## Top-down emission from the growth of the atmospheric burden

The **burden** $B$ of a gas is its total mass in the atmosphere. A **top-down** estimate infers the global emission rate $E$ from a record of the burden, whereas an **inventory** obtains $E$ by summing over the sources. Conservation of mass links $B$ to $E$ through one further quantity, the total lifetime $T$. The same link determines how well a known emission and a known burden constrain $T$.

### The global mass budget

Let $V$ be a fixed volume containing the whole atmosphere, with the Earth's surface $S$ as its lower boundary. Let $\rho(\mathbf r,t)$ be the mass density of the gas and $\mathbf J(\mathbf r,t)$ its mass flux, winds and mixing included. We start from two premises.

**P1 (sources).** The gas enters through $S$ at a rate $q\ge 0$ per unit area. It is not produced inside $V$, and none of it crosses the upper boundary.

**P2 (sinks).** Removal is of first order in the density. Inside $V$, loss channel $i$ destroys the mass $k_i\rho$ per unit volume and time. The surface takes up the mass $v\rho$ per unit area and time. The coefficients $k_i$ and $v$ are non-negative and may depend on position and time.

Local conservation of mass then reads

$$
\frac{\partial\rho}{\partial t}+\nabla\cdot\mathbf J=-\sum_i k_i\,\rho . \tag{1}
$$

With $\mathbf n$ the unit normal pointing out of $V$, the boundary conditions are $\mathbf J\cdot\mathbf n=v\rho-q$ on $S$ and $\mathbf J\cdot\mathbf n=0$ at the top. The burden and the global emission are

$$
B(t)=\int_V\rho\,dV,\qquad E(t)=\int_S q\,dS .
$$

Integrate Eq. (1) over $V$. Because the volume is fixed, the time derivative can be taken outside the integral, where it acts on $B$. The divergence theorem turns the integral of $\nabla\cdot\mathbf J$ into the net outflow $\int_S v\rho\,dS-E$. Hence

$$
\frac{dB}{dt}=E-\int_S v\rho\,dS-\sum_i\int_V k_i\rho\,dV . \tag{2}
$$

For $B>0$, define the partial lifetime of each sink as the burden divided by the rate at which that sink removes mass, and the total lifetime $T$ as the burden divided by the total removal rate. Since removal rates add, so do reciprocal lifetimes:

$$
\frac1{T_i}=\frac1B\int_V k_i\rho\,dV,\qquad
\frac1{T_S}=\frac1B\int_S v\rho\,dS,\qquad
\frac1T=\frac1{T_S}+\sum_i\frac1{T_i}. \tag{3}
$$

The loss terms in Eq. (2) sum to $B/T$, and solving for the emission gives the **top-down relation**

$$
\boxed{\,E=\frac{dB}{dt}+\frac BT\,} \tag{4}
$$

The emission supplies the growth of the burden and replaces what is removed. Because $B/T\ge0$, the growth rate $dB/dt$ is a lower bound on $E$ whatever the lifetime.

Equation (4) rests on P1 and P2 and does not require the gas to be well mixed. Transport enters through Eq. (3), where each loss coefficient is weighted by the distribution of the gas. If that distribution changes shape, $T$ can change with it. We exclude this by a third premise.

**P3 (constant lifetime).** $T$ is independent of time.

A sufficient condition for P3 is that $k_i$ and $v$ are independent of time and the density keeps its shape, $\rho=B(t)\,\varphi(\mathbf r)$. The factor $B(t)$ then cancels from each expression in Eq. (3).

### From mole fractions to emission

The mole fraction $x$ of the gas is the number of its molecules per molecule of dry air. Converting it to a burden needs one more premise.

**P4 (air).** Dry air has a uniform mean molecular mass $m_a$ and a constant total mass $M_a$.

If $\rho_a$ is the density of dry air, there are $\rho_a/m_a$ air molecules per unit volume. A gas of molecular mass $m$ therefore has the density $\rho=m\,x\,\rho_a/m_a$, and integration over $V$ gives

$$
B=\kappa X,\qquad \kappa=\frac{m}{m_a}M_a,\qquad X=\frac1{M_a}\int_V x\,\rho_a\,dV . \tag{5}
$$

Here $X$ is the mole fraction averaged over the whole atmosphere with the air mass as weight. Since $\kappa$ is constant, Eq. (4) becomes $E=\kappa\,(dX/dt+X/T)$.

Suppose the burden is known at two times, with values $B_1$ at $t_1$ and $B_2$ at $t_2=t_1+\Delta t$. Averaging Eq. (4) over the interval, with $T$ constant, gives

$$
\langle E\rangle=\frac{B_2-B_1}{\Delta t}+\frac{\langle B\rangle}{T}, \tag{6}
$$

where angle brackets denote the time average. The first term is fixed by the two end values. The second depends on the path between them, but for a burden that rises monotonically $B_1\le\langle B\rangle\le B_2$, which brackets $\langle E\rangle$. If the burden rises exponentially, $B=B_1e^{g(t-t_1)}$, the end values fix both the rate and the average:

$$
g=\frac{\ln(B_2/B_1)}{\Delta t},\qquad
\langle B\rangle=\frac1{\Delta t}\int_{t_1}^{t_2}B\,dt=\frac{B_2-B_1}{g\,\Delta t}. \tag{7}
$$

A rising burden record by itself does not determine the lifetime. For any trial lifetime $\hat T>0$, the positive emission history

$$
\hat E=\frac{dB}{dt}+\frac{B}{\hat T} \tag{8}
$$

reproduces the same record. The budget therefore yields $E$ when $T$ is supplied, or $T$ when $E$ is supplied from an independent inventory. To compare the precision of these two inferences, we first solve the budget for $B$.

### The burden under exponentially growing emission

Multiply Eq. (4) by $e^{t/T}$. By P3 the right-hand side becomes a total derivative:

$$
E\,e^{t/T}=\frac{d}{dt}\left(B\,e^{t/T}\right).
$$

Integrating from $t=0$, when the burden is $B_0$, and dividing by $e^{t/T}$ gives

$$
B(t)=B_0\,e^{-t/T}+\int_0^t E(t')\,e^{-(t-t')/T}\,dt' . \tag{9}
$$

Each past emission thus contributes to the present burden with a weight that decays exponentially with the time since its release. We now specify the emission history.

**P5 (exponential growth).** For $t\ge0$ the emission is $E(t)=E_0e^{gt}$, with constants $E_0>0$ and $g>0$.

Introduce the combined rate

$$
\lambda=g+\frac1T .
$$

The integral in Eq. (9) equals $E_0e^{-t/T}\int_0^te^{\lambda t'}dt'=E_0e^{-t/T}(e^{\lambda t}-1)/\lambda$. Because $e^{-t/T}e^{\lambda t}=e^{gt}$, the solution is

$$
B(t)=\frac{E(t)}{\lambda}+\left(B_0-\frac{E_0}{\lambda}\right)e^{-t/T}. \tag{10}
$$

The first term grows with the emission, and the second is a decaying transient. Dividing by the first term shows their relative size:

$$
\frac{\lambda B(t)}{E(t)}=1+\left(\frac{\lambda B_0}{E_0}-1\right)e^{-\lambda t}. \tag{11}
$$

The transient itself decays at the rate $1/T$, but relative to the growing term it decays at the larger rate $\lambda$. A "long period" of growth therefore means one after which the last term of Eq. (11) is much smaller than one. For an initially empty atmosphere, $B_0=0$, the magnitude of that term falls to a chosen tolerance $\delta<1$ at the time

$$
t_\delta=\frac{\ln(1/\delta)}{\lambda}=T\,\frac{\ln(1/\delta)}{1+gT}. \tag{12}
$$

This is shorter than one lifetime whenever $1+gT>\ln(1/\delta)$. In the limit $\lambda t\to\infty$, Eq. (11) gives the **asymptotic burden**

$$
\boxed{\,B=\frac{E}{g+1/T}\,} \tag{13}
$$

under premises P1, P2, P3 and P5. In this regime the burden is proportional to the emission and grows at the same relative rate, $dB/dt=gB$. The rate $g$ can then be read from the burden record through Eq. (7), and it carries no information about $T$.

The two terms of Eq. (4) now take constant shares of the emission. Substituting Eq. (13), we find

$$
f\equiv\frac{B/T}{E}=\frac1{1+gT},\qquad
\frac{dB/dt}{E}=1-f=\frac{gT}{1+gT}. \tag{14}
$$

We call $f$ the **loss fraction**. In terms of it, Eq. (13) has two equivalent forms:

$$
B=f\,ET=(1-f)\,\frac Eg . \tag{15}
$$

For $gT\ll1$ the loss fraction is close to one, and the burden approaches the steady-state value $ET$, which is proportional to the lifetime. For $gT\gg1$ the loss fraction is small and the burden approaches $E/g$. This is the cumulative emission $\int_{-\infty}^tE\,dt'$ of the exponential history extended into the remote past, and it does not contain the lifetime. By Eq. (15), the sinks have removed the fraction $f$ of that cumulative emission.

### Sensitivity of the burden to the lifetime

The dependence on $T$ can be found for any emission history. Set $B_0=0$ in Eq. (9) and use the age $a=t-t'$ as the integration variable:

$$
B(t)=\int_0^tE(t-a)\,e^{-a/T}\,da .
$$

Hold the emission history fixed and differentiate with respect to $T$. Since $T\,\partial e^{-a/T}/\partial T=(a/T)\,e^{-a/T}$,

$$
\frac{\partial\ln B}{\partial\ln T}=\frac{\bar a}{T},\qquad
\bar a=\frac1B\int_0^t a\,E(t-a)\,e^{-a/T}\,da . \tag{16}
$$

The sensitivity is the mean age $\bar a$ of the contributions to the burden, measured in lifetimes. Under P5 we have $E(t-a)=E(t)\,e^{-ga}$, so the ages are weighted by $e^{-\lambda a}$. An integration by parts gives

$$
\bar a=\frac{\int_0^ta\,e^{-\lambda a}\,da}{\int_0^te^{-\lambda a}\,da}
=\frac1\lambda-\frac{t}{e^{\lambda t}-1}.
$$

With $1/(\lambda T)=f$, Eq. (16) becomes

$$
\frac{\partial\ln B}{\partial\ln T}=f-\frac{t/T}{e^{\lambda t}-1}
\;\longrightarrow\;\frac1{1+gT}\qquad(\lambda t\to\infty). \tag{17}
$$

The subtracted term is positive, so a finite period of growth from an empty atmosphere leaves the burden less sensitive to $T$ than the asymptotic value $f$. The mean age is below $1/\lambda$ and hence below $1/g$. For $gT\gg1$ the burden therefore consists mainly of recent emissions, on which the sinks have acted for a small part of a lifetime.

### Inferring the lifetime from an inventory

In the asymptotic regime, Eq. (13) can be solved for the lifetime:

$$
\frac1T=\frac EB-g . \tag{18}
$$

For $gT\gg1$ the right-hand side is a small difference between two nearly equal rates. Its differential is $-dT/T^2=(E/B)(dE/E-dB/B)-dg$. Multiplying by $-T$ and using $ET/B=1+gT$, we obtain

$$
\frac{dT}{T}=-(1+gT)\left(\frac{dE}{E}-\frac{dB}{B}\right)+gT\,\frac{dg}{g}. \tag{19}
$$

Relative errors in the emission and the burden are amplified by $1+gT=1/f$, and a relative error in the growth rate by $gT$.

For finite errors, take $B$ and $g$ as known. Let the inventory allow any emission between $(1-\varepsilon)E$ and $(1+\varepsilon)E$, and let $T$ be the lifetime that belongs to the central value $E$. At the two ends of the range, Eq. (18) gives

$$
\frac1{\hat T}=(1\pm\varepsilon)\lambda-g=\frac1T\left(1\pm\frac{\varepsilon}{f}\right).
$$

The lifetimes compatible with the inventory are therefore

$$
\frac{T}{1+\varepsilon/f}\le\hat T\le\frac{T}{1-\varepsilon/f}\qquad(\varepsilon<f). \tag{20}
$$

The upper limit diverges as $\varepsilon$ approaches $f$. For $\varepsilon\ge f$ the allowed range contains the emission $(1-f)E=gB$, which accounts for the observed growth with no removal at all. The lower limit in Eq. (20) then still holds, but there is no finite upper limit. This is the sense in which the burden hardly constrains the lifetime when $gT\gg1$: to bound $T$ from above, the inventory must have a relative uncertainty smaller than $1/(1+gT)$.

### Inferring the emission from a lifetime

The same small fraction $f$ works in favour of the top-down estimate. Taking the logarithmic differential of $E=B\,(g+1/T)$ gives

$$
\frac{dE}{E}=\frac{dB}{B}+(1-f)\,\frac{dg}{g}-f\,\frac{dT}{T}. \tag{21}
$$

A constant calibration factor in $X$, or an error in $\kappa$, rescales $B$ without changing $g$ and passes undiminished into $E$. An error in the lifetime is reduced by the factor $f$.

For a finite error in the lifetime, subtract Eq. (4) from Eq. (8). The growth terms cancel, leaving $\hat E-E=B\,(1/\hat T-1/T)$. Dividing by $E$ and using Eq. (14), we find

$$
\frac{\hat E-E}{E}=f\left(\frac{T}{\hat T}-1\right). \tag{22}
$$

For every trial lifetime from $T/2$ to infinity, the bracket lies between $-1$ and $1$. Over that whole range the top-down emission is in error by at most the fraction $f$.

### Response to abatement

Let a gas in the asymptotic regime have its emission cut abruptly from $E$ to the constant value $(1-\eta)E$, with $0<\eta\le1$. The burden is continuous by Eq. (9), so the removal rate immediately after the cut is still $B/T=fE$. Equation (4) then gives

$$
\left.\frac{dB}{dt}\right|_{\text{after}}=(1-\eta)E-fE=(1-f-\eta)\,E . \tag{23}
$$

Comparison with Eq. (14) shows that the slope of the burden record drops by $\eta E$. The size of the cut can thus be found from the change of slope without knowing $T$. To halt the growth at once requires $\eta\ge1-f$. At long times after the cut, Eq. (9) gives $B\to(1-\eta)ET$, so the final burden is proportional to the lifetime. For $gT\gg1$, Eq. (19) shows that the period of growth leaves this lifetime poorly determined.

### Numerical illustration: global CHF₃ emission

Consider a model of CHF₃ in the global atmosphere that obeys P1 to P5. We write 1 ppt for a mole fraction of $10^{-12}$, use 1 Gg $=10^6$ kg, and take a year (yr) as 365.25 days of 86400 s each. The molecular mass of CHF₃ is 70.01 amu. The model has three assumed parameters: a dry-air mass of 5 × 10¹⁸ kg, a mean molecular mass of air of 29 amu, and a total lifetime of 250 yr. Two invented readings of the mean mole fraction $X$, 20 ppt and 30 ppt, lie 10 yr apart and are taken to be in the asymptotic regime. All results below belong to this model.

**Burden and growth rate.** By Eq. (5), each ppt corresponds to 12.1 Gg. The two burdens are 241 Gg and 362 Gg. Equation (7) gives a growth rate $g$ of 0.0405 per year, so that $gT$ is 10.1 and the loss fraction $f$ is 0.0898. The asymptotic mean age $1/\lambda$ is 22.4 yr. Starting from an empty atmosphere, the burden would come within 1 % of Eq. (13) after 103 yr, which by Eq. (12) is less than one lifetime.

**Emission.** At the second reading the burden grows by 14.7 Gg/yr and the sinks remove 1.45 Gg/yr. Their sum, Eq. (4), is a top-down emission of **16.1 Gg/yr**. The mean emission between the readings, from Eqs. (6) and (7), is 13.3 Gg/yr. If the exponential path is replaced by any monotonic rise between the same readings, this mean lies between 13.0 and 13.5 Gg/yr. By Eq. (23), halting the growth at the second reading would take an emission cut of 91.0 %.

**Effect of the lifetime on the emission.** Evaluating Eq. (8) at the second reading with different trial lifetimes gives the following values, whose relative changes are those of Eq. (22).

| Trial lifetime (yr) | Inferred emission (Gg/yr) | Change (%) |
|---|---|---|
| 125 | 17.6 | 9.0 |
| 250 | 16.1 | 0 |
| 500 | 15.4 | -4.5 |
| $\infty$ | 14.7 | -9.0 |

**Effect of the emission on the lifetime.** Conversely, suppose an inventory is centred on 16.1 Gg/yr with a relative uncertainty $\varepsilon$. Equation (20) gives the range of compatible lifetimes.

| $\varepsilon$ (%) | Shortest lifetime (yr) | Longest lifetime (yr) |
|---|---|---|
| 2 | 204 | 322 |
| 5 | 161 | 564 |
| 10 | 118 | no finite limit |

In this model, any lifetime from 125 yr to infinity gives an emission within 9.0 % of 16.1 Gg/yr, while an inventory centred on that value and uncertain by that percentage or more places no upper limit on the lifetime.

Why does the same budget fix the emission so well and the lifetime so poorly? The plot shows the emission $\hat E$ of Eq. (8) against the trial lifetime $\hat T$, with $B$ and $dB/dt$ held at their values at the second reading, and the curve flattens at long lifetimes towards the growth term of 14.7 Gg/yr. The limits of an inventory with $\varepsilon$ = 5 % therefore cross it at lifetimes as far apart as 161 and 564 yr, and a lower limit at or below $dB/dt$ would never cross it.

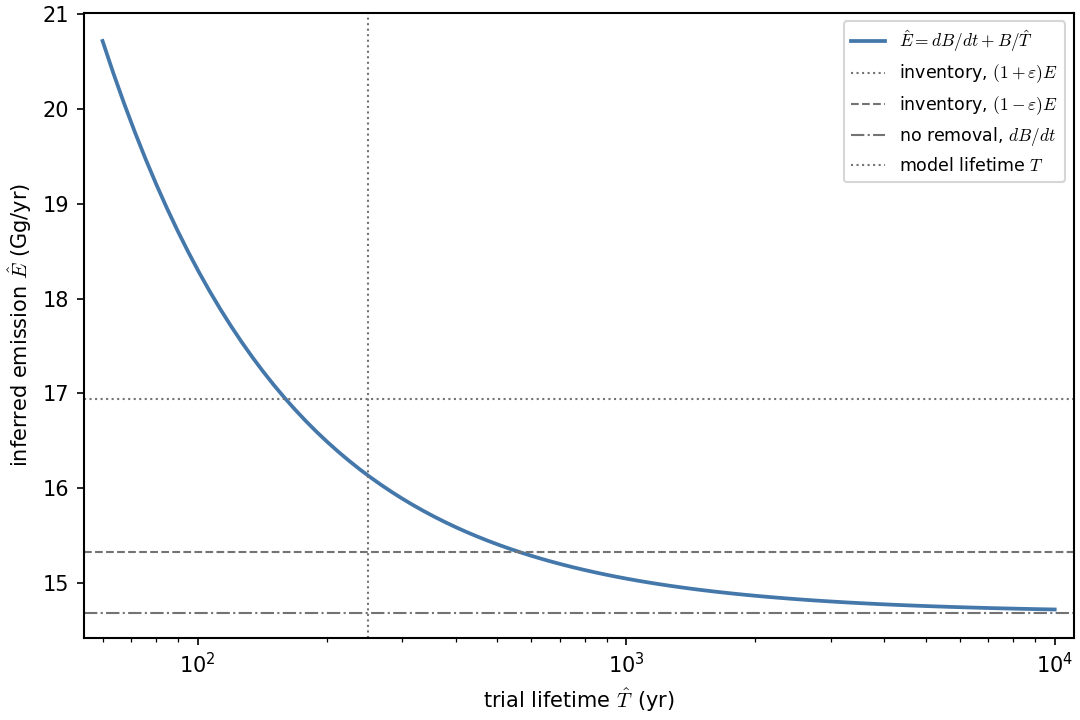

